VOID NUCLEATION AT A METAL/DIELECTRIC INTERFACE: THRESHOLD STRESS

QUESTION

A copper line is covered by a SiCN layer. The copper is under a constant hydrostatic tension σ, and voids can form by thermal activation at N sites of the Cu/SiCN interface. Each site makes attempts at the rate ν.

(a) Find the surface area, base area and volume of a cap-shaped void.
(b) Find the shape of lowest energy at fixed volume.
(c) Find the nucleation barrier.
(d) Find the stress at which one nucleation event is expected in the time t.
(e) Find how this stress depends on t, and how the expected number of events depends on the stress.
(f) Evaluate the result for a model Cu/SiCN interface in a 100 hour test.

PREMISES AND CONVENTIONS

P1. Tension counts as positive. The stress σ > 0 and the temperature T are uniform and constant during the time t.

P2. The void is empty. It lies in the copper, with a flat base on rigid SiCN, and its free surface is part of a sphere of radius r. The angle between base and free surface, measured inside the void, is θ. The abbreviation c = cos θ is used, with −1 < c < 1.

P3. Three free energies per area enter: γ for the copper surface, γ_s for the SiCN surface and γ_i for the Cu/SiCN interface. They are isotropic and independent of the void size, and |γ_i − γ_s| < γ.

P4. The copper taken out of the void volume V is inserted into the surrounding metal, where the normal tension is σ. The stress does the work σV in this transfer, so the free energy falls by σV. Changes of the elastic strain energy are left out.

P5. An attempt succeeds with probability p = exp(−ΔF*/kT), where ΔF* is the nucleation barrier and k is the Boltzmann constant. All N sites have the same barrier, and it stays the same after an event. Attempts are independent.

SOLUTION

(a) Geometry of the cap

Let u be the height above the centre of the sphere. The base lies at u = rc and the top of the void at u = r. A slice at height u is a disc of area π(r² − u²), so

V = ∫ π(r² − u²) du, from u = rc to u = r
  = π[r³(1 − c) − r³(1 − c³)/3]
  = (πr³/3)(2 − 3c + c³)
  = (πr³/3)(2 + c)(1 − c)².   (1)

The last line follows by expansion: (2 + c)(1 − 2c + c²) = 2 − 3c + c³.

The free surface consists of rings at polar angle φ, each of area 2πr² sin φ dφ, with φ running from 0 to θ. Its area is

A_cap = 2πr²(1 − c).   (2)

The base is a disc of radius r sin θ, so

A_base = πr²(1 − c²).   (3)

(b) Shape of lowest energy at fixed volume

Forming the void creates the area A_cap of copper surface. On the area A_base it replaces the Cu/SiCN interface by a SiCN surface. With D = γ_s − γ_i the surface part of the free energy is

S = γA_cap + D A_base = πr²[2γ(1 − c) + D(1 − c²)].   (4)

At fixed V the work term σV is fixed too, so the best shape is the one that minimises S. By (1), fixed volume means that r³(2 + c)(1 − c)² is constant. The derivative of (2 + c)(1 − c)² with respect to c is −3(1 − c²). Logarithmic differentiation therefore gives

(1/r²) d(r²)/dc = (2/3) · 3(1 − c²)/[(2 + c)(1 − c)²] = 2(1 + c)/[(2 + c)(1 − c)].

Differentiating (4) with this relation:

dS/dc = πr²{2(1 + c)[2γ + D(1 + c)]/(2 + c) − 2γ − 2Dc}
      = [2πr²/(2 + c)]{(1 + c)[2γ + D(1 + c)] − (2 + c)(γ + Dc)}.

The two products in the braces are

(1 + c)[2γ + D(1 + c)] = 2γ + 2γc + D + 2Dc + Dc²,
(2 + c)(γ + Dc) = 2γ + γc + 2Dc + Dc².

Their difference is γc + D, hence

dS/dc = 2πr²(γc + D)/(2 + c).   (5)

The factor in front is positive. The derivative is negative for c < −D/γ and positive for c > −D/γ, so S has its minimum at

cos θ = c = −D/γ = (γ_i − γ_s)/γ.   (6)

By P3 this value lies between −1 and 1. It does not depend on the volume, so the best shape is the same at every size.

The work of adhesion W is the free energy per area needed to separate the interface into two free surfaces:

W = γ + γ_s − γ_i = γ(1 − c).   (7)

Insert D = −γc into (4):

S = πr²γ(1 − c)[2 − c(1 + c)]
  = πr²γ(1 − c)(2 + c)(1 − c)
  = πr²γ(2 + c)(1 − c)².

Define the geometric factor

f = (2 + c)(1 − c)²/4.   (8)

Then S = 4πr²γf and, from (1), V = (4/3)πr³f. Both are f times the value for a full sphere of the same radius. In terms of the work of adhesion, c = 1 − W/γ gives

f = (W/γ)²(3 − W/γ)/4.   (9)

(c) Nucleation barrier

With the best shape at each size, the free energy of the void is

F(r) = S − σV = 4πf(γr² − σr³/3).   (10)

Its derivative is

dF/dr = 4πf r(2γ − σr).

It is positive for 0 < r < 2γ/σ and negative for r > 2γ/σ. The maximum lies at the critical radius

r* = 2γ/σ.   (11)

Insert this in (10):

ΔF* = 4πf[4γ³/σ² − 8γ³/(3σ²)] = 4πf · 4γ³/(3σ²)

ΔF* = 16πγ³f/(3σ²).   (12)

This maximum is the barrier for all caps allowed by P2. Let V* be the volume of the best-shaped cap with radius r*. A void that grows continuously from zero volume to a volume above V* must pass through V*. There its free energy is at least ΔF*, because (6) gives the lowest energy at that volume. A void that keeps the angle (6) throughout reaches ΔF* and no higher value. Hence ΔF* is the lowest possible height of the pass.

(d) Stress for one expected event

In the time t the N sites make n = Nνt attempts. Each succeeds with probability p. By the linearity of the expectation value, the expected number of events is

m = Nνt exp(−ΔF*/kT).   (13)

The condition m = 1 gives

exp(ΔF*/kT) = Nνt,
ΔF* = kT ln(Nνt).   (14)

Since the barrier is positive, this requires Nνt > 1. Insert (12):

16πγ³f/(3σ²) = kT ln(Nνt).

Solving for σ² and taking the positive root, because σ is a tension, gives the threshold stress

σ_th = √{16πγ³f/[3kT ln(Nνt)]}.   (15)

By (12) the barrier falls as σ rises, so m rises with σ. One or more events are therefore expected if and only if σ ≥ σ_th.

Units: γ³ has the unit J³/m⁶ and kT has the unit J. The quotient has the unit J²/m⁶, and its root is J/m³ = Pa.

With (9) the result can be written in terms of the work of adhesion. Since γ³f = W²(3γ − W)/4,

σ_th = 2W √{π(3γ − W)/[3kT ln(Nνt)]}.   (16)

One expected event does not mean a certain event. At threshold p = 1/n, and the probability that all n independent attempts fail is (1 − 1/n)ⁿ. This tends to 1/e as n → ∞. The probability of at least one void then tends to 1 − 1/e = 0.632.

(e) Dependence on time and stress

Write L = ln(Nνt). At fixed T, γ, f, N and ν, equation (15) has the form σ_th = constant · L^(−1/2), and dL/d(ln t) = 1. Hence

dσ_th/d(ln t) = −σ_th/(2L).   (17)

If the time is multiplied by a factor b > 1, L becomes L + ln b, and

σ_th(bt)/σ_th(t) = √[L/(L + ln b)].   (18)

For the dependence of m on stress, note that ΔF* is proportional to 1/σ² and equals kT L at σ = σ_th. Therefore ΔF*/kT = L(σ_th/σ)², and (13) becomes

m(σ) = exp{L[1 − (σ_th/σ)²]}.   (19)

Differentiation gives d(ln m)/d(ln σ) = 2L(σ_th/σ)², which equals 2L at threshold. A small relative change of stress thus changes ln m by 2L times that relative change.

(f) Numerical illustration: model Cu/SiCN interface, 100 hour test

Data. The test lasts t = 100 hours at T = 573 K. The model interface is uniform and has these assumed parameters:

copper surface energy γ = 1.5 J/m² (assumed);
work of adhesion W = 0.1 J/m² (assumed);
number of sites N = 10⁶ (assumed).

The attempt rate is assumed to equal the Debye frequency of copper, ν = kΘ/h, where h is the Planck constant. The compiled Debye temperature of fcc Cu is Θ = 343 K (listed by Wikipedia, temperature not stated).

Step 1, attempt rate:
ν = kΘ/h = 7.15 × 10¹² s⁻¹.

Step 2, logarithm:
Nνt = 2.57 × 10²⁴, so L = ln(Nνt) = 56.2.

Step 3, barrier that can be crossed once in the test:
ΔF* = kT L = 2.78 eV.

Step 4, shape:
cos θ = 1 − W/γ = 0.933, so θ = 21.0 degrees. From (8), f = 0.00326.

Step 5, threshold stress from (15):

σ_th = 644 MPa.

Equation (16) gives the same value.

Step 6, size of the critical void:
the radius of curvature is r* = 2γ/σ_th = 4.66 nm. The base radius is r* sin θ = 1.67 nm, and the height is r*(1 − cos θ) = 2W/σ_th = 0.311 nm. The continuum energies of P3 are thus applied to a cap of this height.

Step 7, effect of time and stress:
for a test 10 times as long, (18) lowers the threshold stress by 1.99 %. If instead the stress in the original test is 0.9 times σ_th, (19) gives an expected number of events m = 1.88 × 10⁻⁶.

The expected number of events m climbs through many powers of ten within a narrow range of stress, and a test 10 times as long moves the crossing of m = 1 only slightly to lower stress. Plotted is m from (13) with the barrier (12) against σ, for the original test of 100 hours and for the longer one. Both curves hold for T = 573 K, γ = 1.5 J/m², W = 0.1 J/m² and the values of N and ν given above.

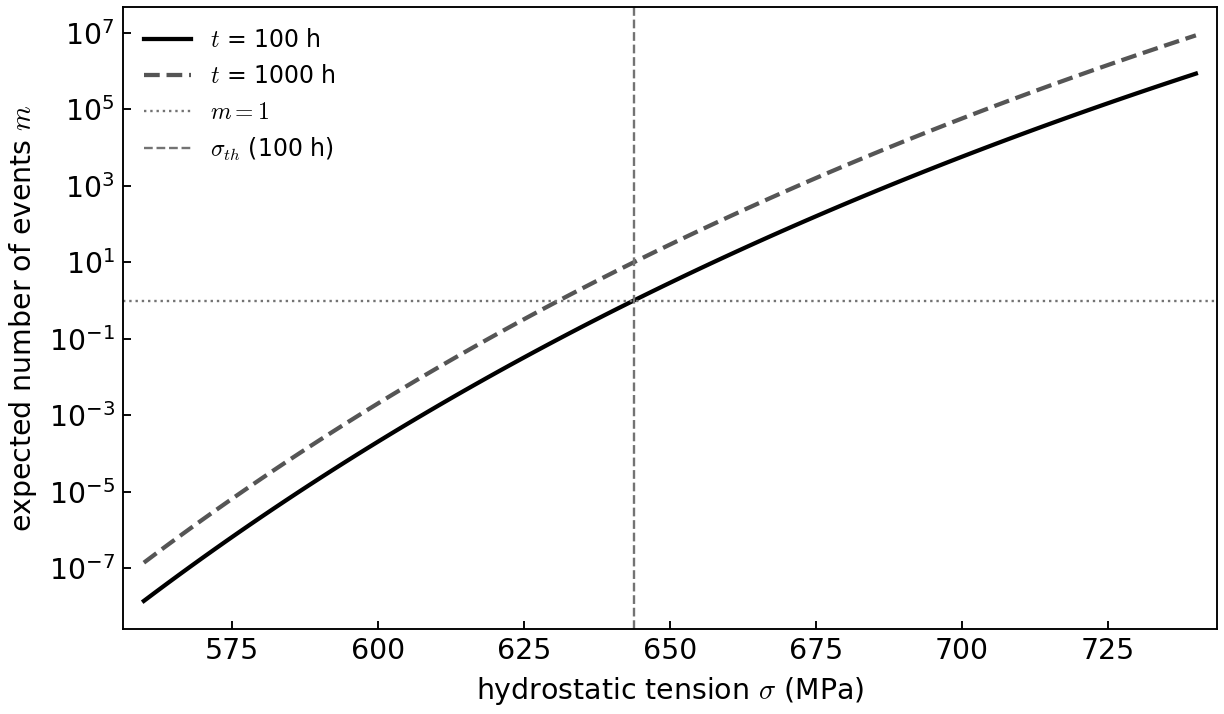

Answer: under premises P1 to P5 and with the assumed parameters, the model interface needs a hydrostatic tension of 644 MPa for one expected void nucleation event in 100 hours at 573 K.